# When a charged inclusion pulls the 2s₁/₂ level down to the valence band

A positively charged inclusion in a narrow-gap semiconductor binds electron states inside the gap. This tutorial derives the charge at which such a state reaches the valence-band edge, and evaluates it for the second s-like state. The band structure is modelled by an isotropic, three-dimensional massive Dirac Hamiltonian.

## 1. Premises and conventions

1. The four-component envelope function obeys $H\psi=E\psi$ with
$$H=v\,\boldsymbol\alpha\cdot\mathbf p+\beta\Delta+V(r),\qquad \mathbf p=-i\hbar\nabla .$$
Here $v$ is the band velocity and $2\Delta$ the gap. Energies are measured from midgap, so the conduction-band edge is $+\Delta$ and the valence-band edge is $-\Delta$. The matrices are
$$\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad \beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$
2. The inclusion is a thin spherical shell of radius $R$ carrying the charge $+Ze$, with $e>0$. The same Hamiltonian and the same relative permittivity $\varepsilon_r$ hold inside and outside. There are no free carriers.
3. $Z$ is treated as a continuous variable. It is critical when $H$ has a normalisable state exactly at $E=-\Delta$.

Gauss's law gives the electron's potential energy, constant inside the shell and Coulombic outside:
$$V(r)=-\frac{\zeta\hbar v}{\max(r,R)},\qquad \zeta=Zg,\qquad g=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r\hbar v}.$$

For a normalised bound state in the gap, the Hellmann–Feynman theorem gives
$$\frac{dE}{d\zeta}=-\hbar v\left\langle\frac{1}{\max(r,R)}\right\rangle<0 .$$
Added positive charge therefore moves a gap level towards the valence band.

## 2. From the Dirac equation to two radial equations

Write
$$\psi=\frac1r\begin{pmatrix}G(r)\,\Omega_\kappa\\ iF(r)\,\Omega_{-\kappa}\end{pmatrix}.$$
The spin-angular functions satisfy, with $\sigma_r=\boldsymbol\sigma\cdot\mathbf r/r$,
$$(\boldsymbol\sigma\cdot\mathbf L+\hbar)\Omega_\kappa=-\hbar\kappa\,\Omega_\kappa,\qquad \sigma_r\Omega_\kappa=-\Omega_{-\kappa}.$$
An s₁/₂ state has orbital angular momentum zero in its upper component, hence $\kappa=-1$.

The identity
$$\boldsymbol\sigma\cdot\mathbf p=\sigma_r\left(-i\hbar\frac{\partial}{\partial r}+\frac{i}{r}\boldsymbol\sigma\cdot\mathbf L\right)$$
gives, for any radial function $f$,
$$\boldsymbol\sigma\cdot\mathbf p\,(f\Omega_\kappa)=i\hbar\left(f'+\frac{\kappa+1}{r}f\right)\Omega_{-\kappa}.$$
Set $f=G/r$ for the upper component. For the lower one set $f=iF/r$ and replace $\kappa$ by $-\kappa$. The two rows of $H\psi=E\psi$ become
$$\hbar v\left(G'+\frac{\kappa}{r}G\right)=(E+\Delta-V)F,$$
$$\hbar v\left(F'-\frac{\kappa}{r}F\right)=(\Delta+V-E)G .$$

Now measure length in units of $\ell=\hbar v/\Delta$:
$$x=\frac r\ell,\qquad \rho=\frac R\ell,\qquad W(x)=\frac{\zeta}{\max(x,\rho)} .$$
Then $V=-\Delta W$. At $E=-\Delta$, with primes now denoting $d/dx$,
$$G'=-\frac{\kappa}{x}G+WF,\qquad F'=\frac{\kappa}{x}F+(2-W)G. \tag{1}$$

## 3. Solution outside the shell

For $x>\rho$, $W=\zeta/x$. The first equation of (1) gives
$$F=\frac{xG'+\kappa G}{\zeta}. \tag{2}$$
Insert this in the second equation and multiply by $\zeta$:
$$xG''+G'+\kappa G'=\kappa G'+\frac{\kappa^2}{x}G+2\zeta G-\frac{\zeta^2}{x}G .$$
The terms $\kappa G'$ cancel. Multiplication by $x$ leaves
$$x^2G''+xG'+(\zeta^2-\kappa^2-2\zeta x)G=0 .$$

Let $z=\sqrt{8\zeta x}$. Then $x\,d/dx=\tfrac12 z\,d/dz$, and $x^2G''+xG'=(x\,d/dx)^2G$. Multiplication by 4 gives
$$\left(z\frac{d}{dz}\right)^2G+(\nu^2-z^2)G=0,\qquad \nu=2\sqrt{\zeta^2-\kappa^2}. \tag{3}$$
This is the modified Bessel equation of order $i\nu$. One solution decays as $e^{-z}/\sqrt z$ and an independent one grows as $e^{z}/\sqrt z$. Normalisability selects the decaying solution,
$$G=C\,K_{i\nu}\!\left(\sqrt{8\zeta x}\right).$$

For $\zeta>|\kappa|$, $\nu$ is real. The function is then real as well, since for $z>0$
$$K_{i\nu}(z)=\int_0^\infty e^{-z\cosh t}\cos(\nu t)\,dt .$$

## 4. Solution inside the shell

For $x<\rho$, $W=\zeta/\rho$ is constant. With $\kappa=-1$, equations (1) read
$$G'=\frac Gx+\frac\zeta\rho F,\qquad F'=-\frac Fx+\left(2-\frac\zeta\rho\right)G .$$
Differentiate the first equation and insert the second:
$$G''=\frac{G'}{x}-\frac{G}{x^2}-\frac1x\left(G'-\frac Gx\right)+\frac\zeta\rho\left(2-\frac\zeta\rho\right)G .$$
The terms containing $1/x$ and $1/x^2$ cancel, so
$$G''=-k^2G,\qquad k^2=\frac\zeta\rho\left(\frac\zeta\rho-2\right).$$

Take $\zeta>2\rho$, so that $k$ is real. The solution $\cos kx$ would give $F\simeq-\rho/(\zeta x)$ near the origin, and $\int F^2dx$ would diverge there. The admissible solution is therefore
$$G=\sin kx,\qquad F=\frac\rho\zeta\left(k\cos kx-\frac{\sin kx}{x}\right).$$

## 5. The critical-charge equation

Equations (1) have finite coefficients at $x=\rho$, so $G$ and $F$ are continuous there. Because $W$ is continuous too, the first equation makes $G'$ continuous. The common normalisation drops out of $xG'/G$.

Inside, this ratio at $\rho$ is $q\cot q$, where $q=k\rho$. Outside it is $\tfrac12 zK'_{i\nu}(z)/K_{i\nu}(z)$, where the prime on $K$ denotes $d/dz$. Equating them yields
$$\boxed{\;z\,\frac{K'_{i\nu}(z)}{K_{i\nu}(z)}=2q\cot q\;} \tag{4}$$
with
$$z=\sqrt{8\zeta\rho},\qquad q=\sqrt{\zeta(\zeta-2\rho)},\qquad \nu=2\sqrt{\zeta^2-1},\qquad \rho=\frac{R\Delta}{\hbar v}.$$
In this real form the premises are $\kappa=-1$, $\zeta>1$ and $\zeta>2\rho$. If one side has a pole, the condition is read after multiplication by $K_{i\nu}(z)\sin q$.

That product form is convenient for a root search. The recurrence $K'_\mu=-\tfrac12(K_{\mu-1}+K_{\mu+1})$ and the symmetry $K_{-\mu}=K_\mu$ give $K'_{i\nu}=-\operatorname{Re}K_{1+i\nu}$. The critical couplings are thus the zeros of
$$D(\zeta)=-z\sin q\,\operatorname{Re}K_{1+i\nu}(z)-2q\cos q\,K_{i\nu}(z). \tag{5}$$

## 6. Why the second root is 2s₁/₂

The label $n$s₁/₂ denotes the state with $\kappa=-1$ and $n-1$ zeros of $G$ at $r>0$. The link between this label and the order of the roots follows from the angle $\theta$ defined by $\tan\theta=F/G$.

**Counting nodes.** At a zero of $G$, equations (1) give $\theta'=-W<0$. Thus $\theta$ crosses odd multiples of $\pi/2$ downwards, once per node. Near the origin $F/G\to0$, and we choose $\theta=0$ there. At large $x$, (2) and the decay of $K_{i\nu}$ give $F/G\to-\infty$. A bound solution with $N$ nodes therefore ends at $\theta=-\pi/2-N\pi$.

Let $\theta_{\rm in}$ be the angle of the interior solution, starting from 0 at the origin. Let $\theta_{\rm out}$ be that of the exterior solution, fixed to $-\pi/2$ at infinity. Matching at $\rho$ with $N$ nodes means
$$\theta_{\rm out}(\rho)-\theta_{\rm in}(\rho)=N\pi. \tag{6}$$

**Dependence on coupling.** Let the subscript $\zeta$ denote a derivative at fixed $x$. Equations (1) and their $\zeta$-derivatives give
$$\frac{d}{dx}\left(GF_\zeta-FG_\zeta\right)=-\frac{G^2+F^2}{\max(x,\rho)} . \tag{7}$$
The bracket equals $(G^2+F^2)\theta_\zeta$. It vanishes at the origin for the interior solution and at infinity for the exterior one. Integration from the origin to $\rho$ shows that $\theta_{\rm in}(\rho)$ falls with $\zeta$. Integration from $\rho$ to infinity shows that $\theta_{\rm out}(\rho)$ rises.

The left side of (6) is therefore strictly increasing. Each $N$ has at most one critical coupling, and these couplings are ordered by $N$. Once roots with $N=0$ and $N=1$ are found, they are the first and the second: 1s₁/₂ and 2s₁/₂.

**Counting nodes of a computed root.** If $q<\pi$, $\sin kx$ has no zero for $0<x\le\rho$. Outside, put $u=\ln z$, so that (3) becomes $d^2G/du^2=-(\nu^2-z^2)G$. For $z\ge\nu$ a solution that vanished once would grow in magnitude afterwards, so the decaying solution has no zero there. Between the shell value $z_R=\sqrt{8\zeta\rho}$ and $\nu$, Sturm's comparison theorem separates neighbouring zeros by more than
$$\delta=\frac{\pi}{\sqrt{\nu^2-z_R^2}}$$
in $u$. The available interval is $\ln(\nu/z_R)$. Since $K_{i\nu}$ is positive at large $z$:

- $K_{i\nu}(z_R)>0$ and $\ln(\nu/z_R)<\delta$ imply no node.
- $K_{i\nu}(z_R)<0$ and $\ln(\nu/z_R)<2\delta$ imply exactly one node.

## 7. An integral check on the matched state

Define $Q=x\left[WF^2-(2-W)G^2\right]-2\kappa GF$. Differentiation with (1) cancels all terms containing $\kappa$ and leaves
$$Q'=(xW)'F^2-\left[x(2-W)\right]'G^2 .$$
For a matched bound state $Q$ is continuous and vanishes at the origin and at infinity, so the integral of $Q'$ is zero. Outside the shell $(xW)'=0$; inside it is $\zeta/\rho$. Hence
$$2\int_0^\infty G^2\,dx=\frac\zeta\rho\int_0^\rho(G^2+F^2)\,dx . \tag{8}$$
This relation tests the interior solution, the exterior solution and their matching together.

## 8. Numerical illustration: the second root

Consider a model narrow-gap semiconductor with assumed band velocity $v=$ 5 × 10⁵ m/s, assumed half-gap $\Delta=$ 50 meV and assumed relative permittivity $\varepsilon_r=$ 20. The charged shell has radius $R=$ 1 nm. The results below belong to this model.

**Step 1: scale the inputs.** The length unit is $\ell=$ 6.58 nm, so $\rho=$ 0.152. One elementary charge contributes $g=$ 0.219 to the coupling.

**Step 2: find the zeros of (5).** Dividing each critical coupling by $g$ gives the critical charge number $Z=\zeta/g$.

| State | $\zeta$ | $\nu$ | $z_R$ | $q$ | $Z$ |
|---|---:|---:|---:|---:|---:|
| 1s₁/₂ | 1.62 | 2.54 | 1.40 | 1.46 | 7.39 |
| 2s₁/₂ | 2.48 | 4.54 | 1.74 | 2.32 | 11.3 |

**Step 3: identify the states.** Both values of $q$ are below $\pi$. At the first root $K_{i\nu}(z_R)$ is positive, and the interval 0.595 is shorter than $\delta=$ 1.48; there is no node. At the second root $K_{i\nu}(z_R)$ is negative, and the interval 0.961 is shorter than $2\delta=$ 1.50; there is exactly one node. It lies at $r=$ 1.44 nm, outside the shell. By the ordering in Section 6, these are the first and second roots.

**Step 4: check the second state.** With $G=\sin kx$ inside the shell, both sides of (8) equal 2.15.

The 2s₁/₂ level of the model reaches the valence-band edge at $\zeta=$ 2.48, which corresponds to **$Z=$ 11.3**. For whole elementary charges, 11 charges lie below this threshold and 12 lie above it.

Shell radius $R$ is varied in the plot of the critical charge numbers of the 1s₁/₂ and 2s₁/₂ states, with $v=$ 5 × 10⁵ m/s, $\Delta=$ 50 meV and $\varepsilon_r=$ 20 held fixed. Both thresholds rise as the shell grows, and the 2s₁/₂ state needs the larger charge throughout the range shown.

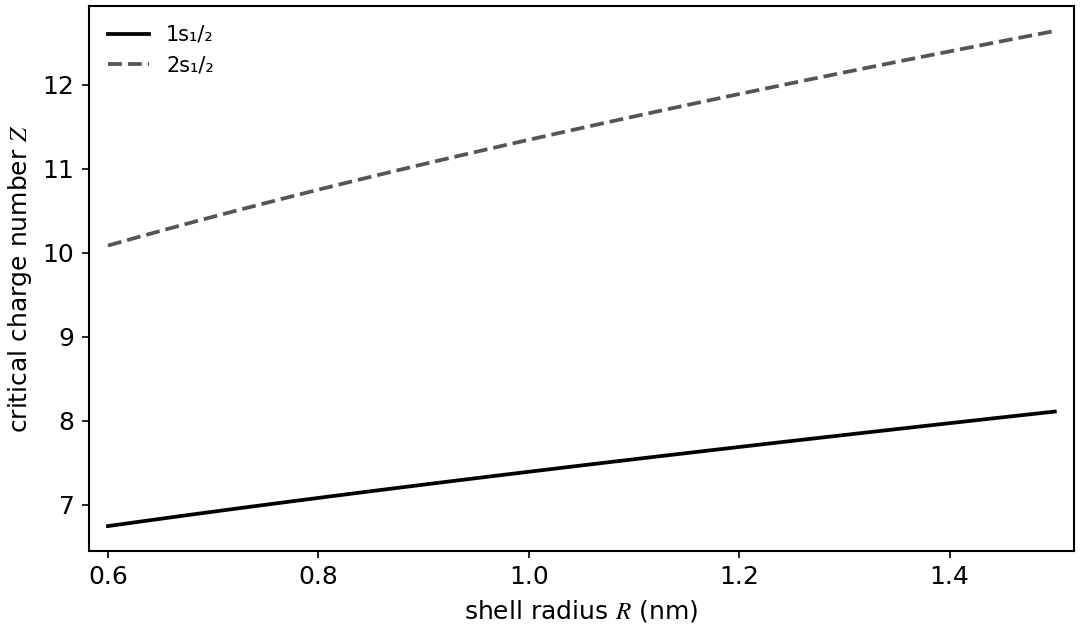

